# Drift mobility and Hall factor of a two-dimensional electron gas

## Statement

Premises: electrons (charge $-e$) fill one isotropic parabolic subband of conductivity mass $m_c$ and constant density of states $g$. Energy $E$ is counted from the subband edge, $f(E)$ is the equilibrium occupation, and elastic scattering has a relaxation time $\tau(E)$. The in-plane field $\mathbf F$ is weak, and the perpendicular magnetic field $B\to0$. With

$$\langle A\rangle=\frac{\int_0^\infty A\,E\,(-df/dE)\,dE}{\int_0^\infty E\,(-df/dE)\,dE},$$

the drift mobility and Hall factor are

$$\mu=\frac{e}{m_c}\langle\tau\rangle,\qquad r_H\equiv ne|R_H|=\frac{\langle\tau^2\rangle}{\langle\tau\rangle^2},$$

where $n$ is the sheet density and $R_H$ the Hall coefficient. For Boltzmann statistics and $\tau=\tau_0(E/kT)^s$, $s>-1$,

$$\langle\tau\rangle=\tau_0\Gamma(s+2),\qquad r_H=\frac{\Gamma(2s+2)}{\Gamma(s+2)^2}.$$

For several degenerate subbands, each with its own relaxation time, the Hall mobility $\mu_H\equiv|R_H|\sigma$, with $\sigma$ the total sheet conductivity, is

$$\mu_H=\frac{\sum_i n_i\mu_i^2}{\sum_i n_i\mu_i}\ \ge\ \mu=\frac{\sum_i n_i\mu_i}{\sum_i n_i}.$$

**Setting.** Weak inversion is modelled by Boltzmann statistics and a layer of zero thickness containing random, unscreened charges. In the Born approximation, with $q=2k\sin(\theta/2)$,

$$\frac1\tau\propto\int_0^{2\pi}\frac{1-\cos\theta}{q^2}\,d\theta=\frac{\pi}{k^2}\propto\frac1E,$$

so $s=1$.

## Wrong attempt

**This derivation is wrong.** Let $\mathbf u(E)$ be the drift velocity at energy $E$. At $B=0$, momentum balance reads $-e\mathbf F=m_c\langle\mathbf u/\tau\rangle$. Taking the mean scattering rate,

$$-e\mathbf F=m_c\langle\mathbf u\rangle\langle1/\tau\rangle\quad\Rightarrow\quad\mu_{\text{wrong}}=\frac{e}{m_c\langle1/\tau\rangle}=\frac{e\tau_0}{m_c}.$$

**Symptom.** Set $\tau=\eta\tau_0$ below $kT$ and let $\eta\to0$. Then $\langle1/\tau\rangle\to\infty$ and the predicted current vanishes, although electrons above $kT$ keep their relaxation times and, scattering being elastic, still conduct.

**Faulty line.** Replacing $\langle\mathbf u/\tau\rangle$ by $\langle\mathbf u\rangle\langle1/\tau\rangle$ treats $\mathbf u$ as independent of energy.

## Mended derivation

Write the change in occupation as $f_1=(-df/dE)\,m_c\mathbf v\cdot\mathbf u(E)$. The linearised Boltzmann equation gives

$$\mathbf u=-\frac{e\tau}{m_c}(\mathbf F+\mathbf u\times\mathbf B).$$

The angular average of $v_x^2$ is $E/m_c$, and integration by parts gives $n=\int gf\,dE=\int gE(-df/dE)\,dE$. Hence $\mathbf j=-en\langle\mathbf u\rangle$. With $\omega=eB/m_c$,

$$\sigma_{xx}=\frac{ne^2}{m_c}\left\langle\frac{\tau}{1+\omega^2\tau^2}\right\rangle,\qquad \sigma_{yx}=\frac{ne^2}{m_c}\left\langle\frac{\omega\tau^2}{1+\omega^2\tau^2}\right\rangle.$$

At $B=0$ this gives $\mu=e\langle\tau\rangle/m_c$. Setting $j_y=0$ gives

$$|R_H|=\frac{\sigma_{yx}}{B(\sigma_{xx}^2+\sigma_{yx}^2)}\to\frac{\langle\tau^2\rangle}{ne\langle\tau\rangle^2}.$$

For Boltzmann statistics the normalised weight is $xe^{-x}$, $x=E/kT$, which yields the gamma functions. In the symptom's test case, $\langle\tau\rangle$ now tends to $\tau_0\int_1^\infty x^2e^{-x}dx$, or 1.84 $\tau_0$, and the current survives.

What happens to the mobility when only the electrons below $kT$ scatter ever faster? The plot shows the correct and the wrong drift mobility, in units of $e\tau_0/m_c$, against $\eta$ for this test case, with Boltzmann statistics and $\tau=\tau_0E/kT$ held fixed above $kT$. As $\eta$ falls, the correct mobility levels off at 1.84, while the wrong one drops towards zero.

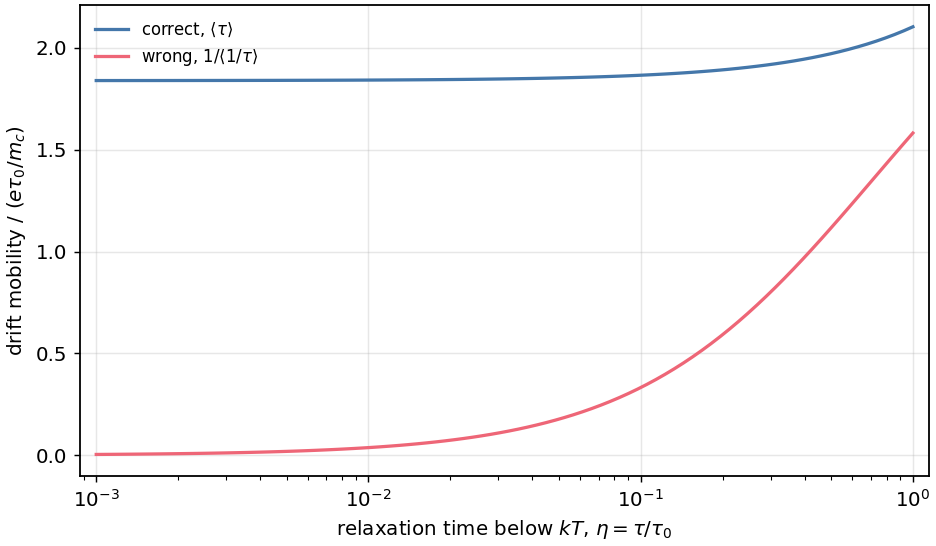

In a degenerate subband $-df/dE$ selects the Fermi energy, so $\langle\tau_i^2\rangle=\langle\tau_i\rangle^2$. Adding the subband conductivities gives $\mu_H$, and the Cauchy–Schwarz inequality gives $\mu_H\ge\mu$.

## Size of the error

For $s=1$, $\langle\tau\rangle=2\tau_0$ and $r_H=3/2$, whereas the wrong attempt uses $\tau_0$: its mobility is half the correct one. For assumed values $\tau_0=$ 0.05 ps and $m_c=$ 0.2 free-electron masses:

| Quantity | Value in cm²/(V s) |
|---|---|
| Wrong drift mobility | 440 |
| Correct drift mobility | 879 |
| Correct Hall mobility, $r_H\mu$ | 1320 |